# Choosing a formula for interference in a metallic film

In a disordered metal, electron waves that return to their starting point interfere and slightly lower the conductivity. Warming shortens the distance over which they keep their phase, here from $L_1=100$ nm to a smaller $L_2$, and part of the lost conductivity comes back.

Two simple formulas give this gain, up to a common prefactor:

- **bulk law:** $\dfrac{1}{L_2}-\dfrac{1}{L_1}$
- **2D logarithm:** $\dfrac{2}{d}\ln\dfrac{L_1}{L_2}$, for a film of thickness $d$

The map compares them with the full result for diffusing electrons in a film much thicker than the mean free path, whose faces reflect without disturbing the phase. Shading and contours show how far the full result lies above whichever formula is closer. The two formulas agree on the dashed line, and the diamonds mark two example films.

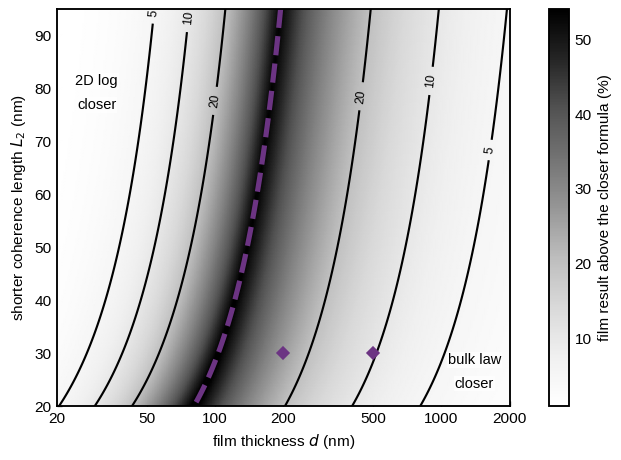

## Question

You plan a series of measurements in which $L_2$ may fall anywhere from 30 to 90 nm. The full result must never exceed your simple formula by more than 10%. You will use the logarithm for thin films and the bulk law for thick ones. Which rule for choosing films is safe?

**A.** Thinner than 35 nm, or thicker than 550 nm

**B.** Thinner than 70 nm, or thicker than 1000 nm

**C.** Thinner than 35 nm, or thicker than 1000 nm

**D.** Thinner than 70 nm, or thicker than 550 nm

## Answer: C

Follow the two contours marked 10 between $L_2=30$ and 90 nm. Both lean to the right as they rise. The thin-film limit is therefore set at the bottom of this interval, and the thick-film limit at the top. Rule C stays outside both contours all the way.

The two limits have different origins. The logarithm requires coherent paths to spread across the whole thickness, and the shortest $L_2$ is the first to violate this. In a thick film, the reflecting faces add a term $\frac{1}{d}\ln(L_1/L_2)$ to the bulk law. Relative to the bulk law, the excess is

$$\frac{\lambda}{d},\qquad \lambda=\frac{\ln(L_1/L_2)}{1/L_2-1/L_1}.$$

For $L_2=30$ nm, $\lambda$ is about 52 nm; for $L_2=90$ nm, it is about 95 nm. A 1000 nm film therefore has an excess of about 9.5% in the less favourable case. Bringing the two coherence lengths closer together shrinks the bulk signal faster than the surface term, so a thicker film is needed.

## Why the others fail

**A** has a safe thin-film limit, but its thick-film limit works only near the bottom of the interval. At $L_2=90$ nm and $d=550$ nm, the excess is $95/550$, or about 17%. That point lies between the right-hand contours marked 20 and 10.

**B** has a safe thick-film limit, but its thin-film limit works only near the top. Go to $d=70$ nm at $L_2=30$ nm: you have crossed even the left-hand contour marked 20 and entered the dark band.

**D** takes the more generous limit on each side. Each is acceptable at one end of the $L_2$ interval and fails at the other.

## Using the range elsewhere

Only ratios of lengths enter the percentage, so the rule can be rescaled. For $L_2$ between $0.3L_1$ and $0.9L_1$, use the logarithm below $0.35L_1$ and the bulk law above $10L_1$, provided the film remains much thicker than the mean free path. Between these limits, check the map for your particular $L_2$ or use the full film expression.

The spacing of the contours also shows what better accuracy costs. On the thick side, halving the error takes twice the thickness. On the thin side, the contours marked 10 and 5 are closer together: the logarithm's error falls roughly as $d^2$, so thinning the film by a factor of about $\sqrt2$ is enough.